\section*{Nos\'e--Hoover chains: measure, masses and conserved momentum}

Take $N$ particles in $d$ dimensions with momenta $\mathbf p_i$, masses $m_i$, forces $\mathbf F_i=-\partial V/\partial\mathbf q_i$ and Hamiltonian $H=\sum_i \mathbf p_i^2/2m_i+V$. A chain of $M$ thermostats has positions $\eta_j$, momenta $p_{\eta_j}$ and masses $Q_j$. Write $v_j=p_{\eta_j}/Q_j$, $\beta=1/kT$, and set $v_{M+1}=0$. The equations of motion are
\begin{equation}
\dot{\mathbf q}_i=\frac{\mathbf p_i}{m_i},\qquad
\dot{\mathbf p}_i=\mathbf F_i-v_1\mathbf p_i,\qquad
\dot\eta_j=v_j,
\label{eq:motion}
\end{equation}
\begin{equation}
\dot p_{\eta_1}=\sum_i\frac{\mathbf p_i^2}{m_i}-g\,kT-v_2p_{\eta_1},\qquad
\dot p_{\eta_j}=\frac{p_{\eta_{j-1}}^2}{Q_{j-1}}-kT-v_{j+1}p_{\eta_j}\quad(j\ge2).
\label{eq:chain}
\end{equation}
The number $g$ is a parameter to be chosen. One premise holds throughout: a trajectory samples the invariant measure on the joint level set of the conserved quantities named in each problem.

\subsection*{Problem 1. The invariant measure}

Let $g'$ be the number of independent momentum variables that the first thermostat scales. Find the volume element that the flow preserves, and a conserved energy.

\textbf{Stop and predict.} The friction terms change phase-space volume. Which variables record the accumulated change?

\textbf{Solution.} The divergence of the flow receives $-v_1$ from each scaled momentum. It receives $-v_{j}$ from $p_{\eta_{j-1}}$ for $j=2,\dots,M$. Forces depend on positions and contribute nothing. Hence
\begin{equation}
\kappa=-g'\dot\eta_1-\dot\eta_c,\qquad \eta_c=\sum_{j=2}^{M}\eta_j .
\label{eq:kappa}
\end{equation}
A volume element carried by the flow changes by a Jacobian $J$ with $\dot J=\kappa J$. The product $J\exp(g'\eta_1+\eta_c)$ is therefore constant, and the preserved measure is
\begin{equation}
d\mu=e^{g'\eta_1+\eta_2+\dots+\eta_M}\,dx ,
\label{eq:measure}
\end{equation}
where $dx$ is the ordinary volume element. For the energy, define
\begin{equation}
E=H+\sum_{j=1}^{M}\frac{p_{\eta_j}^2}{2Q_j}.
\end{equation}
In $\dot E$ the coupling terms between neighbouring links cancel, which leaves $\dot E=-kT(g\dot\eta_1+\dot\eta_c)$. So
\begin{equation}
H'=E+kT\,(g\,\eta_1+\eta_c)=C
\label{eq:energy}
\end{equation}
is conserved.

\subsection*{Problem 2. No momentum left over}

Suppose $H'$ is the conserved quantity that restricts the motion. This covers two cases: forces that do not conserve momentum, with $g'=dN$, and forces that sum to zero with total momentum $\mathbf P=0$, with $g'=dN-d$. In the second case the fixed centre of mass is dropped from the variables. Which $g$ gives the canonical distribution?

\textbf{Stop and predict.} Compare the exponent in (\ref{eq:measure}) with the bracket in (\ref{eq:energy}).

\textbf{Solution.} Choose $g=g'$. Both expressions then contain the same combination $s=g\eta_1+\eta_c$. The individual $\eta_j$ do not act on the other variables, so $s$ can replace them all. The measure becomes $e^{s}$, and integrating over $s$ gives
\begin{equation}
\int_{-\infty}^{\infty}ds\,e^{s}\,\delta(E+kT\,s-C)=\beta\,e^{\beta C}e^{-\beta E}.
\label{eq:delta}
\end{equation}
The physical variables are canonical. Each chain momentum is Gaussian with
\begin{equation}
\langle p_{\eta_j}^2\rangle=Q_j\,kT .
\label{eq:gauss}
\end{equation}

\subsection*{Problem 3. A nonzero total momentum}

Now let the forces sum to zero and start with $\mathbf P\neq0$. Find the distribution of $P=|\mathbf P|$ for $M\ge2$, and show what goes wrong for $M=1$.

\textbf{Stop and predict.} Sum the momentum equations over $i$. Is $\mathbf P$ itself conserved?

\textbf{Solution.} The sum gives $\dot{\mathbf P}=-\dot\eta_1\mathbf P$, so $\mathbf P e^{\eta_1}$ is a constant vector. The direction of $\mathbf P$ is fixed, while its length obeys
\begin{equation}
P\,e^{\eta_1}=K .
\label{eq:K}
\end{equation}
The centre-of-mass position acts on nothing else and is dropped. The scaled momentum variables are the $d(N-1)$ internal ones and the single length $P$, hence
\begin{equation}
g'=d(N-1)+1 .
\end{equation}

\textbf{Stop and predict.} Two delta functions must now be absorbed. Which thermostat variable takes which?

For $M\ge2$, keep $\eta_1$ and $\eta_c$. Condition (\ref{eq:K}) fixes $\eta_1$:
\begin{equation}
\int d\eta_1\,e^{g'\eta_1}\,\delta(Pe^{\eta_1}-K)\,(\cdots)
=\frac1K\left(\frac KP\right)^{g'}(\cdots)\Big|_{e^{\eta_1}=K/P}.
\end{equation}
The variable $\eta_c$ is still free. As in (\ref{eq:delta}), it absorbs the energy condition and leaves $\beta e^{\beta C}e^{-\beta E}e^{-g\eta_1}$, where $e^{-g\eta_1}=(K/P)^{-g}$. Together,
\begin{equation}
f\propto P^{\,g-g'}e^{-\beta E}.
\label{eq:general}
\end{equation}
The kinetic energy splits into $P^2/2M_{\mathrm{tot}}$ and an internal part, with $M_{\mathrm{tot}}=\sum_i m_i$. Choosing $g=dN$ makes $g-g'=d-1$, so
\begin{equation}
f(P)\propto P^{\,d-1}\exp\!\left(-\frac{\beta P^2}{2M_{\mathrm{tot}}}\right),
\label{eq:final}
\end{equation}
and the internal variables are canonical. The starting value $K$ has dropped out of the distribution of the length.

The choice $g=dN-d$, correct for $\mathbf P=0$, would give $P^{-1}$ in front of the exponential. Its integral diverges logarithmically at $P\to0$, so no normalised distribution of this form exists.

Towards small $P$ the curve for $g=dN-d$ levels off at a constant, while that for $g=dN$ falls to zero. Plotted for $d=3$ and $M\ge2$ is $P^{g-g'+1}\exp(-\beta P^2/2M_{\mathrm{tot}})$, the unnormalised weight per unit $\ln P$, so that areas on the logarithmic axis represent total weight. The level part extends without end to the left and makes the area infinite.

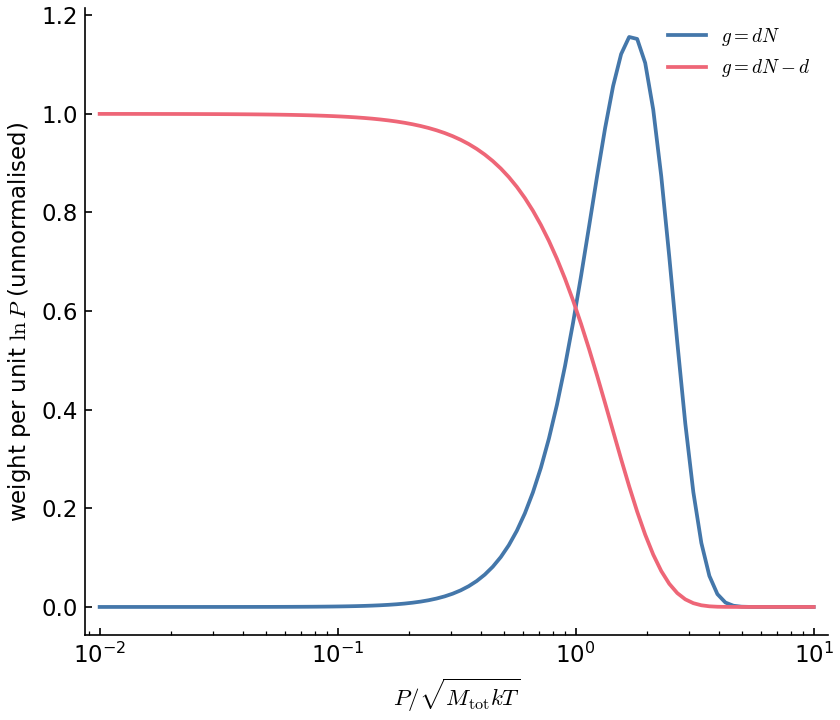

For $M=1$ there is no $\eta_c$. Inserting (\ref{eq:K}) in (\ref{eq:energy}) leaves a constraint on the remaining variables:
\begin{equation}
E+g\,kT\ln\frac KP=C .
\end{equation}
If $V\ge V_{\min}$, then $E\ge V_{\min}$ and
\begin{equation}
P\ge K\exp\!\left[-\frac{\beta(C-V_{\min})}{g}\right].
\end{equation}
An interval next to $P=0$ is never visited, although (\ref{eq:final}) gives it positive probability. A second link removes this constraint.

\subsection*{Problem 4. Choosing the masses}

The distributions of the physical variables do not contain $Q_j$. Choose the masses so that all links, taken one at a time, respond on one time scale $\tau$.

\textbf{Stop and predict.} The first link is driven by $g$ kinetic terms and each later link by one. How should $Q_1$ compare with $Q_2$?

\textbf{Solution.} Isolate the first link: set $\mathbf F_i=0$ and $v_2=0$, and start at $\eta_1=0$ with $\sum_i\mathbf p_i^2/m_i=g\,kT$. The momenta scale as $e^{-\eta_1}$, so
\begin{equation}
Q_1\ddot\eta_1=g\,kT\left(e^{-2\eta_1}-1\right)\simeq-2g\,kT\,\eta_1
\end{equation}
to first order in $\eta_1$. For link $j\ge2$, let $p_{\eta_{j-1}}$ change through the friction $v_j$ alone, set $v_{j+1}=0$, and start at $\eta_j=0$ with $p_{\eta_{j-1}}^2/Q_{j-1}=kT$. The same steps give $Q_j\ddot\eta_j\simeq-2kT\,\eta_j$. With
\begin{equation}
Q_1=g\,kT\,\tau^2,\qquad Q_j=kT\,\tau^2\quad(j\ge2),
\label{eq:masses}
\end{equation}
every isolated link has angular frequency $\sqrt2/\tau$.

\subsection*{Problem 5. Ring-polymer normal modes of H$_2$}

A model periodic box holds an assumed number $N_m=$ 32 of H$_2$ molecules at 100 K. Each nucleus, of mass $m=$ 1.008 amu, is treated as distinguishable and represented by an assumed number $n=$ 16 of beads. The potential $V$ depends on coordinate differences between nuclei. Sample at temperature $T$ with
\begin{equation}
U_n=\sum_{a}\sum_{s=1}^{n}\frac{m\omega_n^2}{2}\left|\mathbf q_a^{(s)}-\mathbf q_a^{(s+1)}\right|^2+\frac1n\sum_{s=1}^{n}V(\mathbf q^{(s)}),\qquad
\omega_n=\frac{\sqrt n\,kT}{\hbar},
\end{equation}
where $a$ labels nuclei and bead $n+1$ is bead 1. Let $\mathbf C_k$ be the sum over all nuclei of their $k$-th orthonormal normal modes, divided by $\sqrt{2N_m}$. The $n-1$ vectors $\mathbf C_k$ with $k\ge1$ are drawn at random from their canonical distribution. One chain with $M=3$ acts on all other modes, and the initial total momentum of the $k=0$ modes is nonzero. Choose the mode masses, $g$, $\tau$ and $Q_j$, and predict the spread of $P$.

\textbf{Stop and predict.} Which modes carry the momentum that the forces leave alone?

\textbf{Solution.} In orthonormal normal modes the spring constants are
\begin{equation}
m\omega_k^2=4m\omega_n^2\sin^2\frac{\pi k}{n},\qquad k=0,\dots,n-1 .
\end{equation}
Shifting bead $s$ of all nuclei together leaves $V(\mathbf q^{(s)})$ unchanged, so $V$ does not contain the $\mathbf C_k$. Each $\mathbf C_k$ with $k\ge1$ enters $U_n$ through the term $m\omega_k^2|\mathbf C_k|^2/2$ alone. Its components are therefore independent Gaussian variables of variance $kT/m\omega_k^2$, drawn without a trajectory.

The momenta of the modes are auxiliary, so their masses may be chosen without changing the canonical distribution of positions. Take
\begin{equation}
\mu_0=m,\qquad \mu_k=4m\sin^2\frac{\pi k}{n}\quad(k\ge1).
\end{equation}
The springs alone then give every mode with $k\ge1$ the frequency $\omega_n$. The masses $\mu_k$ run from 0.153 amu at $k=1$ to 4.03 amu at $k=n/2$.

Moving all nuclei together shifts all $k=0$ modes equally and leaves $U_n$ unchanged. The forces on these modes sum to zero, and $\mathbf P$ is the sum of their momenta, with $M_{\mathrm{tot}}=2N_m m$. The thermostatted modes with $k\ge1$ join the internal variables. There are $2N_mn-(n-1)$ thermostatted vectors in all, and Problem 3 applies with $d=3$ and $N=(2N_m-1)n+1$. The correct parameter is
\begin{equation}
g=3\left[(2N_m-1)n+1\right] ,
\end{equation}
which is 3027, with the three components of $\mathbf P$ included.

Matching the thermostat to the springs through $\tau=1/\omega_n$ gives $\tau=$ 19.1 fs. From (\ref{eq:masses}),
\begin{equation}
Q_2=Q_3=\frac{\hbar^2}{n\,kT},\qquad Q_1=\frac{3\left[(2N_m-1)n+1\right]\hbar^2}{n\,kT}.
\end{equation}
These are 0.0303 and 91.8 amu\,\AA$^2$, respectively.

Finally, (\ref{eq:final}) with $d=3$ yields
\begin{equation}
\langle P^2\rangle=3M_{\mathrm{tot}}kT .
\end{equation}
The root-mean-square value of $P/M_{\mathrm{tot}}$, a velocity in the orthonormal mode coordinates, is 197 m/s. Under the sampling premise this holds for any nonzero initial $\mathbf P$. The direction of $\mathbf P$ stays fixed, while its length and the internal ring-polymer modes follow the canonical distribution.